Question: HCl pressure against Ge nuclei on the oxide

I deposit Ge from germane with added HCl on oxide-masked silicon at 600 °C. I take the critical nucleus on the oxide to contain i = 2 atoms, so a cluster of three grows on. HCl removes Ge adatoms before they can meet. How does the nucleation rate depend on the HCl pressure, and how must I raise that pressure if I raise the germane supply and want the same nucleation rate?

Answer

Let P be the HCl pressure, F the net rate per area at which germane supplies Ge adatoms to the oxide, and n the number of free adatoms per area. HCl removes adatoms at the rate k P^m n per area, where m is the reaction order in HCl and k is a constant at fixed temperature. If this removal dominates the other adatom losses, then

n = F/(k P^m)
J ∝ (F/P^m)^(i+1)
P ∝ F^(1/m) at constant J

J is the number of new stable nuclei per area and time. For i = 2 the rate goes as F^3/P^(3m). The exponent 1/m of the constant-rate line does not contain i, because constant J means constant n.

Here are two derivations. The first uses a rate balance and the equilibrium of small clusters. The second follows single adatoms and the waiting time of one small patch of oxide.

DERIVATION 1: RATE BALANCE AND CLUSTER EQUILIBRIUM

Step 1. The adatom density.

With desorption after a mean time τ, the balance on nearly bare oxide is

dn/dt = F − k P^m n − n/τ.

When k P^m is much larger than 1/τ, the last term drops out. Starting from a clean surface, the solution is

n(t) = [F/(k P^m)] [1 − exp(−k P^m t)].

For times much longer than 1/(k P^m) this becomes n = F/(k P^m).

Step 2. The density of critical clusters.

Let the oxide have N₀ adsorption sites per area. A cluster of j atoms has binding energy Eⱼ > 0 relative to j separate adatoms, and gⱼ orientations per site. For a dilute population of nⱼ such clusters per area, the free energy per area is

Gⱼ = −nⱼ Eⱼ + kB T nⱼ [ln(nⱼ/(gⱼ N₀)) − 1].

Its derivative with respect to nⱼ is the chemical potential

μⱼ = −Eⱼ + kB T ln(nⱼ/(gⱼ N₀)).

Adatoms have E₁ = 0 and g₁ = 1, so μ₁ = kB T ln(n/N₀). If clusters of i atoms form and dissolve much faster than they are lost in any other way, they are in equilibrium with the adatoms, and μᵢ = i μ₁. Solving for nᵢ gives the Walton relation

nᵢ/N₀ = gᵢ (n/N₀)^i exp(Eᵢ/(kB T)).

The adatoms need not be in equilibrium with the gas. Their density is set by step 1, and the clusters follow it.

Step 3. The nucleation rate.

A critical cluster becomes stable when it captures one more adatom. With surface diffusion coefficient D and dimensionless capture number σ,

J = σ D n nᵢ = C n^(i+1),
C = σ D gᵢ N₀^(1−i) exp(Eᵢ/(kB T)).

At fixed temperature and constant σ, C depends on neither F nor P. Inserting step 1,

J = C [F/(k P^m)]^(i+1).

Step 4. The line of constant rate.

Set J equal to a chosen value J*. Then n must equal n* = (J*/C)^(1/(i+1)), and

P = [F/(k n*)]^(1/m).

This is P ∝ F^(1/m). If the adatom supply follows the germane pressure as F ∝ P_GeH4^r, the line in terms of the two gas pressures is P ∝ P_GeH4^(r/m).

DERIVATION 2: ADATOM LIFETIMES AND THE WAITING TIME OF A PATCH

This route uses neither a differential equation for n nor a cluster equilibrium.

Step 1. Count the survivors.

An adatom exposed to removal at the constant rate k P^m is still present at age t with probability exp(−k P^m t). The adatoms present now are the survivors of all earlier arrivals. Adding them over their ages gives

n = ∫ F exp(−k P^m t) dt, from t = 0 to ∞
n = F/(k P^m).

Step 2. Describe one patch.

Choose a patch of a few sites, large enough to hold i + 1 atoms. Adatoms hop into it independently, at the total rate λ = b n, where b is set by hopping and patch geometry. When j atoms are inside, one of them leaves at the total rate dⱼ. A stable nucleus exists as soon as i + 1 atoms are inside together.

Step 3. Find the mean waiting time.

Let tⱼ be the mean time to go from j atoms to j + 1 for the first time. The next event comes after a mean time 1/(λ + dⱼ). With probability dⱼ/(λ + dⱼ) it is a departure, after which the patch must first climb back from j − 1 to j and then try again:

tⱼ = 1/(λ + dⱼ) + [dⱼ/(λ + dⱼ)] (tⱼ₋₁ + tⱼ).

Multiplying by λ + dⱼ and cancelling dⱼ tⱼ gives

λ tⱼ = 1 + dⱼ tⱼ₋₁, with t₀ = 1/λ.

For i = 2 this yields

t₀ = 1/λ
t₁ = 1/λ + d₁/λ^2
t₂ = 1/λ + d₂/λ^2 + d₁d₂/λ^3.

An empty patch therefore waits on average

t = t₀ + t₁ + t₂ = 3/λ + (d₁ + d₂)/λ^2 + d₁d₂/λ^3.

Step 4. Take the rare-meeting limit.

If λ is much smaller than d₁ and d₂, the last term dominates. Count each nucleus and then replace its patch by an empty one, so that the count refers to bare oxide. By the renewal theorem the long-run rate per patch is 1/t, so

1/t = λ^3/(d₁d₂) = b^3 n^3/(d₁d₂).

For general i, repeated use of the recursion gives the leading term d₁d₂…dᵢ/λ^(i+1) in t, and hence a rate proportional to n^(i+1).

Step 5. Insert the survivors.

If the departures are governed by hopping and cluster break-up, the dⱼ do not depend on P. The number of patches per area is fixed by geometry. Thus

J ∝ [F/(k P^m)]^(i+1).

Multiplying F by a factor x leaves J unchanged if P^m is also multiplied by x, which means multiplying P by x^(1/m). This is the same constant-rate line as before.

NUMBERS FOR A MODEL OXIDE

The following parameters are assumed and describe a model, not a measured oxide:

• reaction order m = 2
• adatom supply F = 10¹² cm⁻² s⁻¹
• HCl pressure P = 100 Pa, at which k P^m = 10⁴ s⁻¹
• desorption rate 1/τ = 100 s⁻¹
• square lattice with N₀ = 6 × 10¹⁴ sites per cm²
• hop rate Γ = ν exp(−E_m/(kB T)), with ν = 10¹³ s⁻¹ and E_m = 0.6 eV
• pair binding energy E₂ = 0.3 eV
• capture number σ = 3

On the square lattice g₂ = 2 and D = Γ/(4N₀). The first derivation then gives

n = 1.00 × 10⁸ cm⁻²
n₂ = 1800 cm⁻²
J = 7.73 × 10⁵ cm⁻² s⁻¹.

With the power law, doubling F at fixed P multiplies J by 8. Doubling P at fixed F divides J by 64. To hold J while F doubles, P must rise by the factor 1.414.

The patch calculation can test these exponents with the smaller terms put back. Take a patch of 2 × 2 sites. Each of its sites has two of its four neighbours outside, so a single adatom hops out at rate Γ/2. In a uniform population of independent walkers, as many enter as leave, which gives λ = 4(n/N₀)(Γ/2) = 2Γn/N₀. Treat any two atoms in the patch as bound by E₂. Let w = k P^m + 1/τ be the removal rate of each atom, including each member of a pair. Then

n = F/w
d₁ = Γ/2 + w
d₂ = Γ exp(−E₂/(kB T)) + 2w.

With the full three-term waiting time, the logarithmic slopes at the stated conditions are

∂ln(1/t)/∂ln F = 3.000
∂ln(1/t)/∂ln P = −5.941.

The power law gives 3 and −6. Holding 1/t constant while F doubles requires P to rise by the factor 1.418, within one per cent of the power-law value.

The nucleation rate falls steeply as the HCl pressure rises, and each doubling of the adatom supply shifts the curve to higher pressure by nearly the same factor. The curves show 1/t from the full three-term waiting time, relative to its value at the stated conditions, for one, two and four times the stated F at 600 °C, with the other model parameters fixed. Where they cross the horizontal line, the pressure compensates for the larger supply and the rate is unchanged.

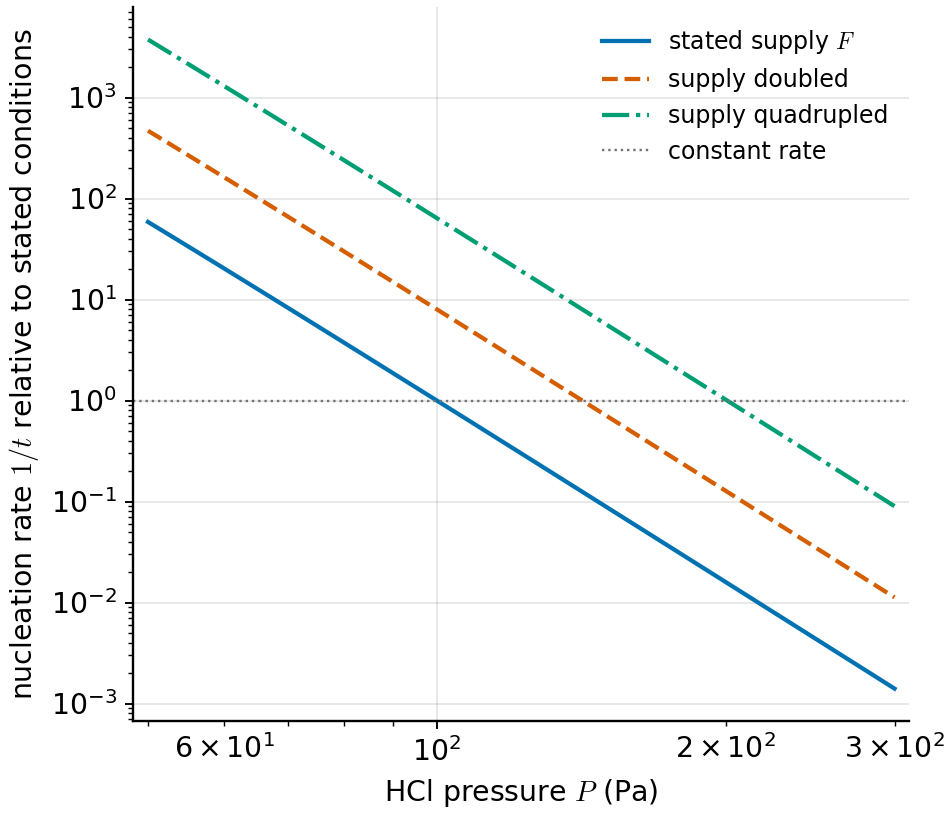

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

• Temperature, k, m and i stay fixed along the comparison.
• HCl removal is first order in the adatom density and much faster than desorption.
• F is the actual adatom supply. If HCl also lowers the supply from germane, the lowered value belongs in the formulas.
• The oxide is nearly bare. Existing nuclei of density N capture adatoms at the rate σDNn, taking the same σ for them. This must be small against k P^m n, which requires N much smaller than k P^m/(σD). In the model that bound is 2.32 × 10⁹ cm⁻².
• Nucleation itself consumes few adatoms: (i + 1)J is much smaller than F.

Derivation 1 assumes in addition:

• The adatom density has reached its steady value.
• Adatoms and clusters are dilute, so the free energy of ideal mixing on the lattice applies.
• Critical clusters are in equilibrium with the adatoms. Their break-up must be much faster than both their growth and their removal by HCl.
• σ and D do not change with F or P.

Derivation 2 assumes in addition:

• F and P have been constant for much longer than an adatom lifetime.
• Adatoms enter a patch independently and without memory. An atom that has left counts as part of the general population.
• Meetings are rare: λ is much smaller than every dⱼ. Cluster equilibrium is not a premise, since the waiting time follows from the individual steps.
• Entry is by hopping. Direct landing from the gas on the 2 × 2 patch has the rate 4F/N₀. With F = k P^m n, its ratio to λ is 2k P^m/Γ, so an adatom must hop many times before HCl removes it.
• Departures from the patch do not depend on P.

The last premise shows where the exponent would change. Suppose that hopping still sets d₁, but that HCl breaks pairs faster than they dissolve, with each member removed at the adatom rate. Then d₂ = 2k P^m, and for i = 2

J ∝ n^3/P^m ∝ F^3/P^(4m).

The constant-rate line becomes P ∝ F^(3/(4m)). The law P ∝ F^(1/m) therefore fails in this case, where HCl rather than thermal break-up controls the lifetime of the critical pair.